# Coil spacing for the strongest central gradient of a cusp field

## Premises and conventions

Two thin circular loops of radius $a$ share the $z$ axis. They lie in the planes $z=+d$ and $z=-d$, with $d>0$, so that their separation is $2d$. The upper loop carries the steady current $I>0$, counted positive in the direction of increasing azimuth $\varphi$, and the lower loop carries $-I$. A winding of several turns is represented by one loop, and $I$ is then its total ampere-turns.

The field is that of the two loops alone, with permeability $\mu_0$ everywhere. Magnetisation and induced currents in the crystal, the melt and the furnace parts are set to zero. SI units and cylindrical coordinates $(r,\varphi,z)$ are used. The spacing is called best when it gives the largest axial gradient at the center,

$$G=\left.\frac{\partial B_z}{\partial z}\right|_{r=0,\,z=0},$$

for fixed $a$ and fixed $I$.

## Field on the axis

Take a point on the axis at height $u$ above the plane of one loop with current $I$. Every current element has length $a\,d\varphi$, is perpendicular to the line joining it to the point, and lies at the distance $\sqrt{a^2+u^2}$. By the Biot–Savart law it contributes a field of magnitude

$$\frac{\mu_0 I}{4\pi}\,\frac{a\,d\varphi}{a^2+u^2}.$$

The components perpendicular to the axis cancel in the sum over the loop. The axial component carries the factor $a/\sqrt{a^2+u^2}$. Integration over $\varphi$ from $0$ to $2\pi$ gives

$$B_z=K f(u),\qquad K=\frac{\mu_0 I a^2}{2},\qquad f(u)=(a^2+u^2)^{-3/2}.$$

The point $z$ lies at height $z-d$ above the upper loop and $z+d$ above the lower one. With the opposed currents, the axial field $b(z)=B_z(0,z)$ is

$$b(z)=K\left[f(z-d)-f(z+d)\right].$$

Since $f$ is even, $b$ is odd, and the field vanishes at the center.

## Central gradient

The first derivative of $f$ is $f'(u)=-3u\,(a^2+u^2)^{-5/2}$, which is odd. Hence

$$G=b'(0)=K\left[f'(-d)-f'(d)\right]=-2Kf'(d),$$

and insertion of $K$ and $f'$ yields

$$\boxed{G(d)=\frac{3\mu_0 I a^2 d}{(a^2+d^2)^{5/2}}}$$

The contributions of the two loops to the gradient are equal, although their contributions to the field at the center cancel.

## The best spacing

Differentiation with respect to $d$ at fixed $a$ and $I$ gives

$$\frac{dG}{dd}=3\mu_0 I a^2\left[\frac{1}{(a^2+d^2)^{5/2}}-\frac{5d^2}{(a^2+d^2)^{7/2}}\right]
=3\mu_0 I a^2\,\frac{a^2-4d^2}{(a^2+d^2)^{7/2}}.$$

The denominator is positive. The derivative is therefore positive for $d<a/2$ and negative for $d>a/2$, so $G$ has its single maximum over all $d>0$ at

$$\boxed{d=\frac a2,\qquad 2d=a}$$

The best separation equals the loop radius. There $a^2+d^2=5a^2/4$, and the largest gradient is

$$G_{\max}=\frac32\left(\frac45\right)^{5/2}\frac{\mu_0 I}{a^2}=\frac{48}{25\sqrt5}\,\frac{\mu_0 I}{a^2}.$$

The same spacing has a second property. If the lower current is reversed, so that both loops carry $+I$, the axial field becomes $K[f(z-d)+f(z+d)]$. Its second derivative at the center is

$$2Kf''(d)=3\mu_0 I a^2\,\frac{4d^2-a^2}{(a^2+d^2)^{7/2}},$$

which vanishes at $d=a/2$. One coil position thus serves two modes: the largest central gradient with opposed currents, and an axial field without a quadratic term with parallel currents.

## Tolerance of the spacing

Because $G=-2Kf'(d)$, its second derivative with respect to $d$ is $-2Kf'''(d)$. Differentiating $f''$ once more gives

$$f'''(u)=\frac{15u\,(3a^2-4u^2)}{(a^2+u^2)^{9/2}}.$$

Division by $G$ leads to

$$\frac{1}{G}\frac{d^2G}{dd^2}=-\frac{5(3a^2-4d^2)}{(a^2+d^2)^2},$$

which equals $-32/(5a^2)$ at $d=a/2$. If each loop is displaced outward by $\delta$, the Taylor series about the maximum is

$$\frac{G(a/2+\delta)}{G_{\max}}=1-\frac{16}{5}\,\frac{\delta^2}{a^2}+O\!\left(\frac{\delta^3}{a^3}\right).$$

The loss of gradient is of second order in the displacement.

The central gradient $G$, in units of $G_{\max}$, is plotted against $d/a$ for fixed $a$ and $I$, from the full formula and from the quadratic estimate. The two curves merge around the flat maximum at $d=a/2$. Farther away the full result lies below the estimate for smaller spacings and above it for larger ones, so that moving the loops inward costs more gradient than moving them outward by the same distance.

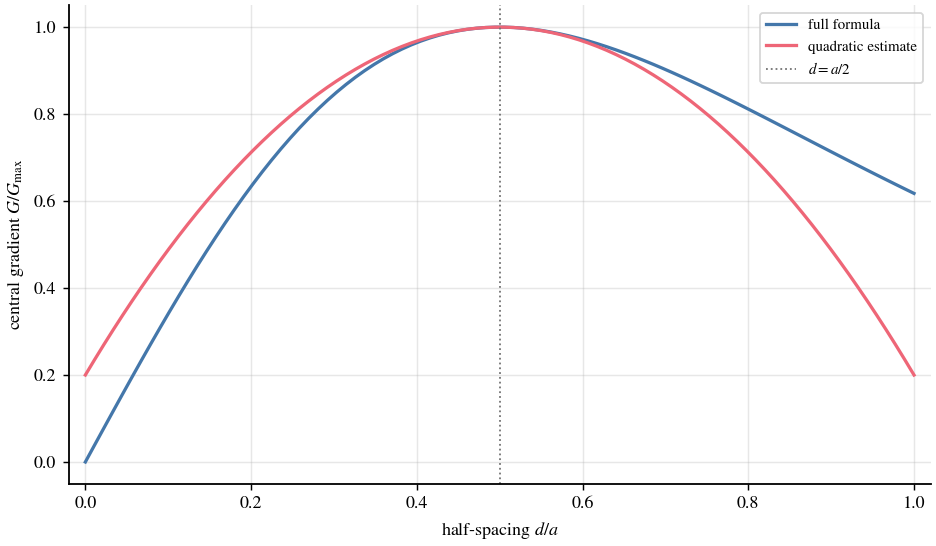

## Radial field near the center

Each current element is azimuthal. Reflection in a plane containing the axis, combined with the axial symmetry, leaves $B_\varphi=0$. The remaining components satisfy $\nabla\cdot\mathbf B=0$:

$$\frac1r\frac{\partial(rB_r)}{\partial r}=-H,\qquad H(r,z)=\frac{\partial B_z}{\partial z}.$$

Since $rB_r$ vanishes on the axis, integration from the axis gives

$$rB_r(r,z)=-\int_0^r r'H(r',z)\,dr'.$$

The center lies in a current-free region, where the field is smooth. Axial symmetry makes $H$ even in $r$. Reflection in the plane $z=0$ exchanges the two opposed loops and makes $B_z$ odd in $z$, hence $H$ even in $z$. Near the center $H$ is therefore $G$ plus terms of second order in the coordinates, and

$$\boxed{B_z=Gz+O(3),\qquad B_r=-\frac{G}{2}\,r+O(3)}$$

where $O(3)$ denotes terms of third order in $r$ and $z$. The radial field is minus half the axial gradient times $r$. With the chosen currents it points toward the axis; reversal of both currents makes it point outward.

## The next term in the midplane

In the current-free region $\nabla\times\mathbf B=0$ and $\nabla\cdot\mathbf B=0$ together give $\nabla^2B_z=0$, and hence $\nabla^2H=0$. Write

$$H(r,z)=h_0(z)+h_2(z)r^2+O(r^4),\qquad h_0(z)=b'(z).$$

The terms of order $r^0$ in Laplace's equation are $4h_2+h_0''=0$, so that $h_2(0)=-b'''(0)/4$. The integral for $rB_r$ then gives

$$B_r(r,0)=-\frac{G}{2}r+\frac{b'''(0)}{16}r^3+O(r^5).$$

From the axial field, $b'''(0)=-2Kf'''(d)$. This is the second derivative of $G$ with respect to $d$ found above, so at the best spacing $b'''(0)=-32G/(5a^2)$. Therefore

$$B_r(r,0)=-\frac{G_{\max}r}{2}\left[1+\frac45\frac{r^2}{a^2}+O\!\left(\frac{r^4}{a^4}\right)\right].$$

The midplane field can also be obtained without an expansion. For a field point at azimuth zero, the radial part of the Biot–Savart cross product is $a\cos\varphi$ times the height of the point above the loop. This height is $-d$ for the upper loop and $+d$ for the lower one. The opposite currents make the two contributions equal, and their sum is

$$B_r(r,0)=-\frac{\mu_0 I a d}{2\pi}\int_0^{2\pi}\frac{\cos\varphi\,d\varphi}{(a^2+d^2+r^2-2ar\cos\varphi)^{3/2}}.$$

To first order in $r$, the integral is $3\pi a r/(a^2+d^2)^{5/2}$, which reproduces $B_r=-Gr/2$.

## Numerical illustration: a silicon puller

A coil pair of radius 0.6 m surrounds a puller for silicon crystals of diameter 300 mm. Each loop carries 100000 ampere-turns, in opposite senses. The crystal axis coincides with the coil axis, and the melt surface, taken as flat, lies in the midplane.

The best half-spacing is $d=a/2=$ 0.300 m, which puts the loops 0.600 m apart. The central gradient is

$$G_{\max}=\frac{48}{25\sqrt5}\frac{\mu_0I}{a^2},$$

or 0.300 T/m. At the crystal edge the radius is $r=$ 150 mm, and the midplane field has the following magnitude:

| Expression used | Radial field magnitude (mT) |
|---|---|
| Linear term | 22.48 |
| Linear and cubic terms | 23.60 |
| Biot–Savart integral | 23.61 |

The cubic term adds 5 percent to the linear value. The remaining relative difference between the two-term result and the integral is 0.032 percent. The axial component is zero throughout the melt surface because $B_z$ is odd in $z$.

If each loop is moved outward by 30 mm, the full formula for $G(d)$ gives a loss of central gradient of 0.752 percent, while the quadratic estimate gives 0.800 percent.